# Thermal threshold for a removal exponent above one

**Model.** I treat tungsten in an iron-catalysed peroxide slurry as a model system with two steps in series, oxidation ($k_1$) and abrasion ($k_2$). I express both as removal rates, so the removal rate is

$$r=\frac{k_1k_2}{k_1+k_2}.$$

With $x=pV$ (pressure times sliding speed), my premises are:

- $k_2=cx$, with $c$ independent of temperature;
- $T=T_0+\Delta T$, with steady heating $\Delta T=ax$;
- $k_1=\kappa\exp\left[-\frac{E}{R_g}\left(\frac1T-\frac1{T_0}\right)\right]$, at fixed slurry composition. Here $\kappa=k_1(T_0)$ and $R_g$ is the gas constant.

All constants are positive.

## Dimensional analysis

The seven quantities $r,x,c,\kappa,a,T_0,E/R_g$ involve three independent dimensions: removal rate, $pV$ and temperature. That leaves four groups:

$$\frac r\kappa,\qquad \theta=\frac{\Delta T}{T_0},\qquad g=\frac{E}{R_gT_0},\qquad s=\frac{cT_0}{a\kappa}.$$

Writing $u=g\theta/(1+\theta)$, I have $k_1/\kappa=e^u$ and $k_2/\kappa=s\theta$, hence

$$\frac r\kappa=\frac{s\theta e^u}{s\theta+e^u}.$$

## The local exponent

Let $f=k_2/(k_1+k_2)$. Differentiating $\ln r=\ln k_1+\ln k_2-\ln(k_1+k_2)$ gives

$$n\equiv\frac{d\ln r}{d\ln x}=f\,\frac{d\ln k_1}{d\ln x}+(1-f)\frac{d\ln k_2}{d\ln x}.$$

The second derivative on the right is 1. The first is

$$B=\frac{E\,\Delta T}{R_gT^2}=\frac{g\theta}{(1+\theta)^2},$$

so

$$\boxed{n=1+f(B-1)}$$

Since $f>0$ for $x>0$, $n>1$ if and only if $B>1$. The temperature in $B$ is the heated one, $T$, not $T_0$.

## Where the crossovers lie

**Thermal crossover.** $B$ peaks at $\theta=1$ with value $g/4$, so $n>1$ requires $g>4$. Solving $B=1$ then gives the window $\theta_-<\theta<\theta_+$, with

$$\theta_\pm=\frac{g-2\pm\sqrt{g(g-4)}}2,\qquad \theta_-\theta_+=1.$$

For large $g$ the lower edge is

$$\Delta T_-=\frac{R_gT_0^2}{E}\left(1+\frac{2R_gT_0}{E}+\dots\right).$$

The threshold is independent of $s$; the size of the departure from $n=1$ is not.

**Kinetic crossover.** Because $d\ln(k_2/k_1)/d\ln x=1-B$, the ratio $k_2/k_1$ rises up to $\theta_-$ and falls from there to $\theta_+$. At $B=1$, $u=1+\theta$. So $f$ exceeds $1/2$ somewhere below $\theta_+$ if and only if

$$s\theta_->e^{1+\theta_-}.$$

For $s\to\infty$ at fixed $g$, the first crossing $k_1=k_2$ lies at $\theta=s^{-1}(1+g/s+\dots)$.

## Small and large regimes

In each line the other groups are fixed.

- **Small $\theta$:** expanding $f$ and $B$ gives $n=1-s\theta+s(2g+s)\theta^2+\dots$. The exponent first drops below one.
- **Large $\theta$:** $k_1$ saturates at $\kappa e^g$, and $n\simeq(g+e^g/s)/\theta$. This is a formal limit of the model.
- **Small $s$:** $f\simeq s\theta e^{-u}$, so $n\simeq1+s\theta e^{-u}(B-1)$. Abrasion limits the rate.
- **Large $s$:** $1-f\simeq e^u/(s\theta)$, so $n\simeq B+(1-B)e^u/(s\theta)$. Oxidation limits the rate.
- **Small $g$:** expanding $e^u$ to first order,

$$n\simeq\frac1{1+s\theta}+g\left[\frac{s\theta^2}{(1+\theta)(1+s\theta)^2}+\frac{s\theta^2}{(1+\theta)^2(1+s\theta)}\right].$$

- **Large $g$:** $e^{-u}\to0$, and the small-$s$ formula applies again; $n\to1$ from above.

## Numbers for the tungsten model

I set $T_0=$ 300 K and $V=$ 1 m/s. My assumed parameters are $E=$ 50 kJ/mol, $\kappa=$ 2 nm/s and, at 30 kPa, $k_2=$ 16 nm/s and $\Delta T=$ 20 K. They give $g=$ 20.0 and $s=$ 120.

The threshold heating is 16.7 K, reached at 25.0 kPa. The leading term alone gives 15.0 K, and two terms give 16.5 K. Below $\theta_+$, the rates $k_1$ and $k_2$ are equal at 4.59 kPa and 81.8 kPa.

The threshold condition $B=1$ does not contain $s$, whereas the departure $n-1=f(B-1)$ depends on it through $f$. The plot shows this as $n$ against pressure on a logarithmic axis for three values of $s$, with $g=$ 20.0, $T_0=$ 300 K, $V=$ 1 m/s and the heating per unit pressure held fixed. All three curves cross $n=1$ at 25.0 kPa, and a larger $s$ takes $n$ further below one before the crossing and further above one after it.

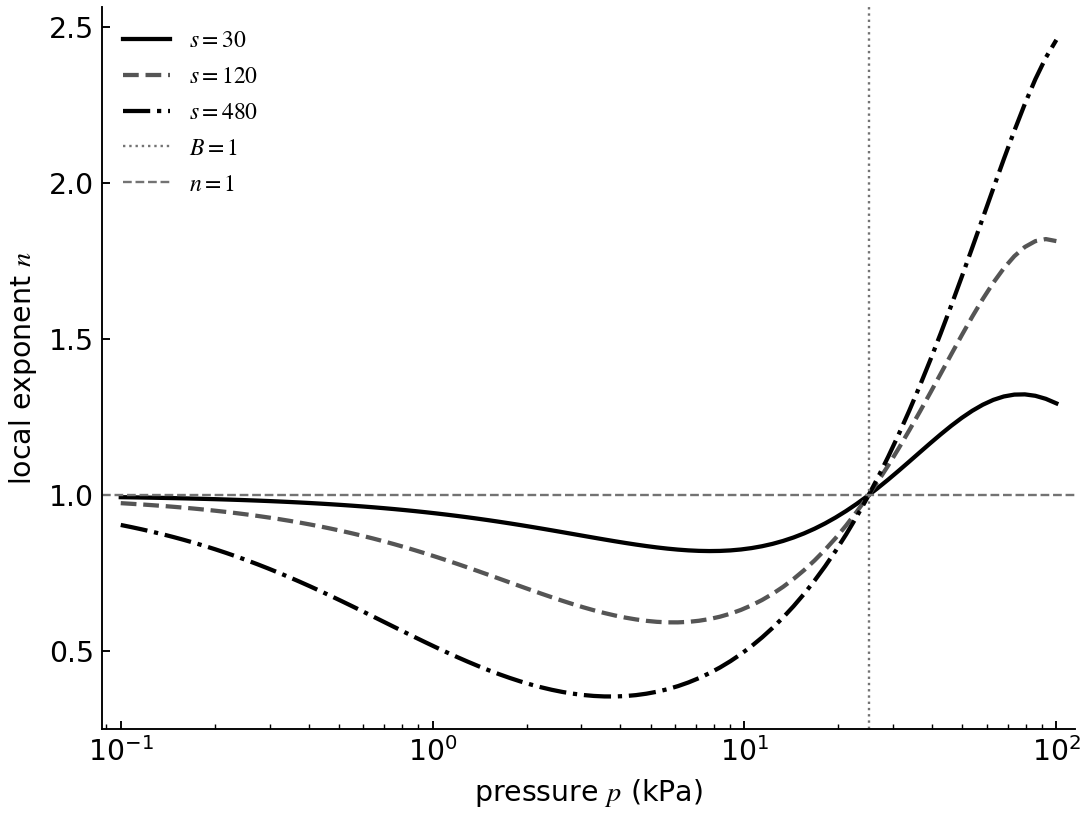

| $p$ (kPa) | $\Delta T$ (K) | $B$ | $f$ | $n$ | $r$ (nm/s) |
|---|---|---|---|---|---|
| 10 | 6.67 | 0.426 | 0.633 | 0.637 | 1.96 |
| 30 | 20 | 1.17 | 0.696 | 1.12 | 4.87 |
| 60 | 40 | 2.08 | 0.602 | 1.65 | 12.7 |

**What $n>1$ means here.** The Preston coefficient $r/x$ equals $c(1-f)$. It falls until $\theta_-$, where it is 0.301 of $c$ in this model, and then recovers up to $\theta_+$. Since $f>0$, it stays below $c$: a local exponent above one marks recovery towards the abrasion-limited line $r=cx$, without crossing it.